# Three bends and a foot

A small model crystallite consists of six unbroken columns of cells, all parallel to the diffraction vector. For each separation $n$, count the pairs of cells that lie in the same column and are $n$ cells apart. At $n=0$, each cell is paired with itself. The black dots give this count, $P_n$, for all six columns together. The dashed line continues the first step between dots down to zero.

Work from the dots and the dashed line alone, leaving the coloured bands for checking.

1. The row of dots bends at three places. Order the bends from weakest to strongest, and say what the strength of a bend counts.
2. The dashed line reaches zero at a length that none of the six columns has. Which length is it?

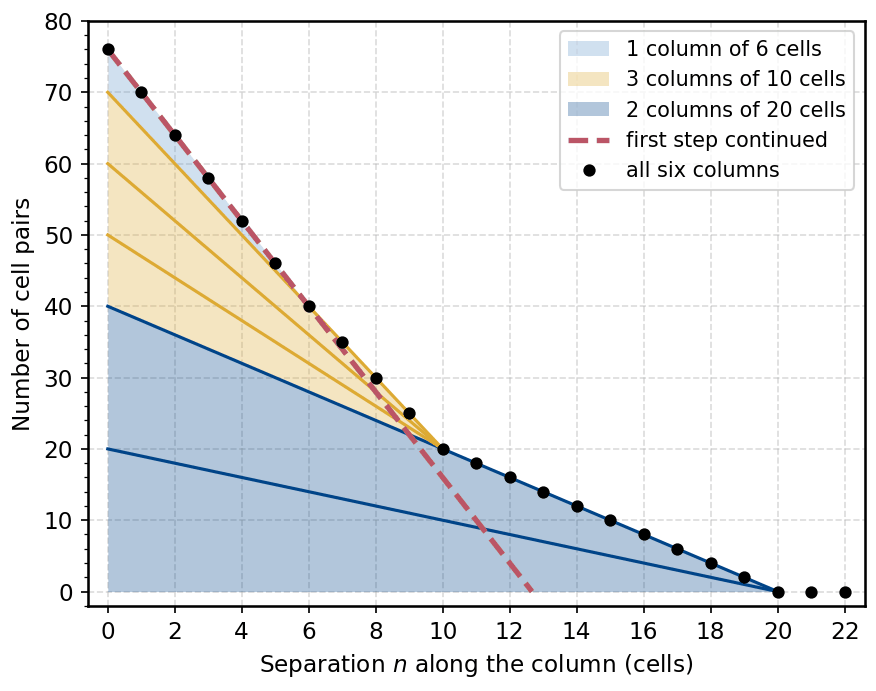

## The line of reasoning

**Start with one column.** A column of $i$ cells holds $i-n$ pairs at separation $n$, until none are left at $n=i$. Each extra cell of separation therefore costs it exactly one pair, whether the column is long or short. Its length decides only when the loss stops.

**Read the drops.** The drop from one dot to the next, $P_n-P_{n+1}$, is thus the number of columns longer than $n$. At the left edge every column is still losing pairs, so the first drop counts all six. Far to the right, between $n=10$ and $n=20$, the dots descend by only two per step: two columns are left.

**Read the bends.** The drop can change only where columns run out. The change at $n$ is

$$
P_{n-1}-2P_n+P_{n+1},
$$

and it equals the number of columns with exactly $n$ cells. For the bend at $n=10$, the three neighbouring dots give $25-2\times20+18=3$. The same sum at the other two bends completes the order: **$n=6$ is the weakest, then $n=20$, then $n=10$.** Strength follows the number of columns that end, not their length.

The weakest bend is easiest to find with the dashed line as a ruler. Look for the last dot that still lies on it. The shortest column has no pairs left at that separation, yet the dot has not moved off the line. Only at the next step, where this column has nothing more to lose, does the total fall more slowly than the line.

Now use the bands. Each strip is the contribution of one column, and its vertical thickness is that column's number of pairs. The three yellow strips close at a single point, which is why the bend there is threefold.

**Name the foot.** The dashed line starts at the total number of cells and falls by the number of columns at each step. It therefore reaches zero at

$$
\frac{\text{number of cells}}{\text{number of columns}}=\frac{P_0}{P_0-P_1},
$$

**the mean column length**, with every column counted once. Read its value at the foot of the line and check it against the first two dots.

This mean is fixed before any column has run out. Any other six columns with 76 cells in total, none shorter than six cells, would give the same first seven dots and the same foot. The initial slope holds the mean; how the lengths are spread around it appears only in the later bends.

## A second mean, in the same picture

The dashed line and the two axes enclose a triangle. The full shaded region has the same height but a larger area, because its upper edge leaves the dashed line and stays above it. What base would a triangle of that height need to match the shaded area?

Each column contributes a triangle of area $i^2/2$, so the shaded area is

$$
\frac{6^2+3\times10^2+2\times20^2}{2}=568,
$$

and the required base is $2\times568/76\approx14.9$ cells. Mark it on the horizontal axis: it lies more than two cells to the right of the dashed foot. This is the volume-weighted mean, the average length of the column in which a randomly chosen cell sits. Long columns hold more cells and so count more often.

The gap between the two means is therefore visible as the area between the shaded edge and the dashed line. It would vanish only if all columns had the same length, since the dots would then follow the dashed line all the way to zero.

## From cell pairs to a diffraction peak

Suppose that a peak is broadened by finite size alone, and that its intensity has been integrated over the directions transverse to the diffraction vector. Its normalised Fourier coefficients are then $A_n=P_n/P_0$. The vertical scale is lost, but both readings survive. The foot of the first step stays where it is, and each bend divided by the first drop gives the fraction of columns with that length. For the strongest bend this is $3/6$, or half of the columns.

The two means also belong to different measurements on the peak. The initial slope of the coefficients gives the dashed foot, whereas the reciprocal of the integral breadth gives the base of the larger triangle. For this crystallite, the two results should disagree even with perfect data.